# Wire lengths in a square gate array: limits and scaling

## Premises

- $N=n^2$ gates on a square grid, integer $n$, pitch $d$. Manhattan length is $\ell=md$, with integer $m$.
- All nets have two terminals. Rent's rule: a block of $B$ gates has $kB^p$ terminals, $0<p<1$.

**Pairs.** Counting unordered gate pairs at distance $m$ gives $2Nm-2nm^2+(m^3-m)/3$ for $m<n$, and $(r^3-r)/3$ with $r=2n-m$ for $n\le m<2n$. Drop the terms $-m/3$ and $-r/3$.

**Wires per pair.** Take one gate, the $B=m(m-1)$ nearer gates in a half-plane, and the $C=2m$ gates there at distance $m$. Adding and subtracting block terminals leaves, per pair,
$$\frac{k}{2C}\left[(1+B)^p+(B+C)^p-B^p-(1+B+C)^p\right]=\frac{k}{2}\,p(1-p)\,m^{2p-4}\left[1-\frac{p(2-p)}{6m^2}+\dots\right].$$
Keep the power law down to $m=1$. At an assumed $p=$ 0.6, the full expression at $m=1$ is 1.21 times the power law.

**Result.** With a common factor $A$,
$$i(m)=A\,m^{2p-4}\begin{cases}m^3/3-2nm^2+2Nm,&1\le m<n\\(2n-m)^3/3,&n\le m\le 2n.\end{cases}$$

## Dimensional analysis

The pitch is the one length scale, so $\ell$ enters as $m=\ell/d$. Put $x=m/n$:
$$i=AN\,m^{2p-3}\varphi(x)=A\,n^{2p-1}x^{2p-3}\varphi(x),$$
$$\varphi=2-2x+\frac{x^2}{3}\ (x<1),\qquad \varphi=\frac{(2-x)^3}{3x}\ (1\le x\le2).$$
At fixed $p$, plots of $i/(An^{2p-1})$ against $x$ coincide for every $N$, apart from the cutoff $x\ge1/n$.

## Regimes of $m$

- **Short, $m\ll n$:** $i=2AN\,m^{2p-3}\,[1-m/n+\dots]$. The array edge removes pairs.
- **Crossover:** the bracket, in full $1-x+x^2/6$, equals $1/2$ at $x=3-\sqrt6$, for any $p$.
- **Edge length, $m=n$:** value and slope are continuous. The logarithmic slope is $2p-7$, against $2p-3$ for short wires.
- **Corner to corner, $r\ll n$:** $i=\frac{A}{3}(2n)^{2p-4}r^3\,[1+(2-p)r/n+\dots]$. The correction term reaches 1 at $r=n/(2-p)$. The dropped pair term requires $r\gg1$ as well.

The plot below shows the scaled distribution $i/(An^{2p-1})$ against $x=m/n$ at fixed $p=$ 0.6, together with the short-wire law. The full result follows the power law for short wires, falls to half of it at $x=$ 0.551, and drops steeply beyond the edge length $x=1$.

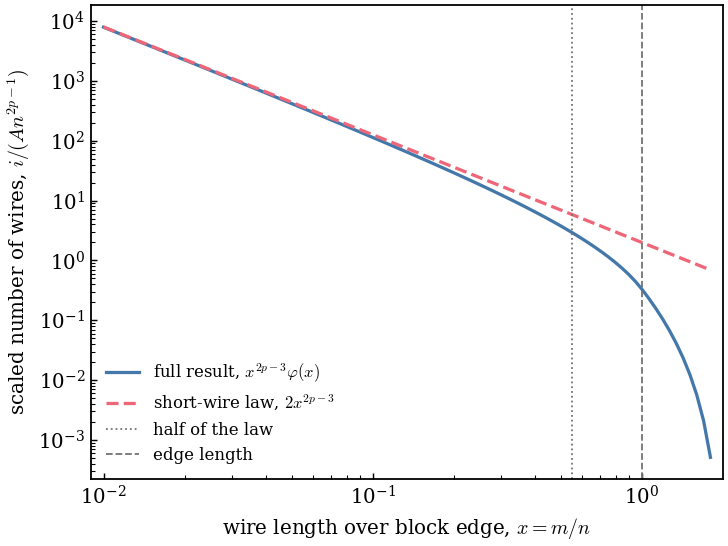

## Regimes of $N$

At fixed $m$, $i\to2ANm^{2p-3}$ for large $N$. It falls to half of this law at $N=m^2/(3-\sqrt6)^2$ and to zero at $N=m^2/4$.

Totals need the sums $H_s=\sum_{m=1}^{2n}m^{-s}\varphi(m/n)$. The wire count is $ANH_{3-2p}$ and the mean length is $\bar m=H_{2-2p}/H_{3-2p}$. Euler–Maclaurin summation, with $\varphi,\varphi'$ continuous at $x=1$ and zero at $x=2$, gives for fixed $0<s<3$, $s\ne1,2$:
$$H_s=2\zeta(s)+K_sn^{1-s}-\frac{2\zeta(s-1)}{n}+O(n^{-2}),\qquad K_s=\frac{4(4-s)-2^{4-s}}{s(1-s)(2-s)(3-s)}.$$
For $s<1$, $K_s=\int_0^2x^{-s}\varphi\,dx$; the closed form continues it. At $s=1$ the poles cancel:
$$H_1=2\Lambda+O(1/n),\qquad \Lambda=\ln n+\gamma+\tfrac12-2\ln2.$$

## Regimes of $p$

- **$p<1/2$:** $\bar m$ saturates,
$$\bar m=\frac{\zeta(2-2p)}{\zeta(3-2p)}\left[1+\frac{K_{2-2p}}{2\zeta(2-2p)}n^{2p-1}+\dots\right].$$
- **$p=1/2$:** $\bar m\simeq6\Lambda/\pi^2$, logarithmic growth.
- **$p>1/2$:** $\bar m$ grows as a power,
$$\bar m=\frac{K_{2-2p}\,n^{2p-1}}{2\zeta(3-2p)}\left[1+\frac{2\zeta(2-2p)}{K_{2-2p}}n^{1-2p}-\frac{K_{3-2p}}{2\zeta(3-2p)}n^{2p-2}+\dots\right].$$
The first correction decays more slowly for $p<3/4$, the second for $p>3/4$.

**Width of the crossover.** $n^{2p-1}$ stays between $1/e$ and $e$ for $|p-\frac12|<1/(2\ln n)$.

**Ends of the range.** Since $\partial\ln i/\partial p=2\ln m$ at fixed $A$,
$$\frac{d\bar m}{dp}=2\,\mathrm{Cov}(m,\ln m)>0.$$
Hence $\bar m=\bar m_0+2p\,\mathrm{Cov}_0$ near $p=0$ and $\bar m=\bar m_1-2(1-p)\,\mathrm{Cov}_1$ near $p=1$, to first order. For large $n$, $\bar m_1\simeq(4\ln2-1)n/(3\Lambda)$.

## Control block of 10000 gates

Model inputs: $p=$ 0.6 as above and an assumed pitch of 1 µm.

| Quantity | Value |
|---|---|
| Block edge $nd$ | 100 µm |
| Half-value crossover | 55.1 µm |
| Mean wire length | 3.55 µm |
| Wires with $m=1$ | 55.8 % |
| Wires longer than the edge | 0.0373 % |
| Their share of total length | 1.21 % |

The crossover half-width in $p$ is 0.109, so this block lies inside the logarithmic band. Mean lengths in pitches, with two further assumed exponents:

| $p$ | Direct sum | Leading law | Displayed terms of $H_s$ |
|---|---|---|---|
| 0.3 | 1.83 | 2.24 | 1.83 |
| 0.6 | 3.55 | 5.70 | 3.55 |
| 0.8 | 6.83 | 5.81 | 6.83 |

At the ends of the range, $\bar m_0=$ 1.34 with $\mathrm{Cov}_0=$ 0.447, and $\bar m_1=$ 13.6 with $\mathrm{Cov}_1=$ 22.3.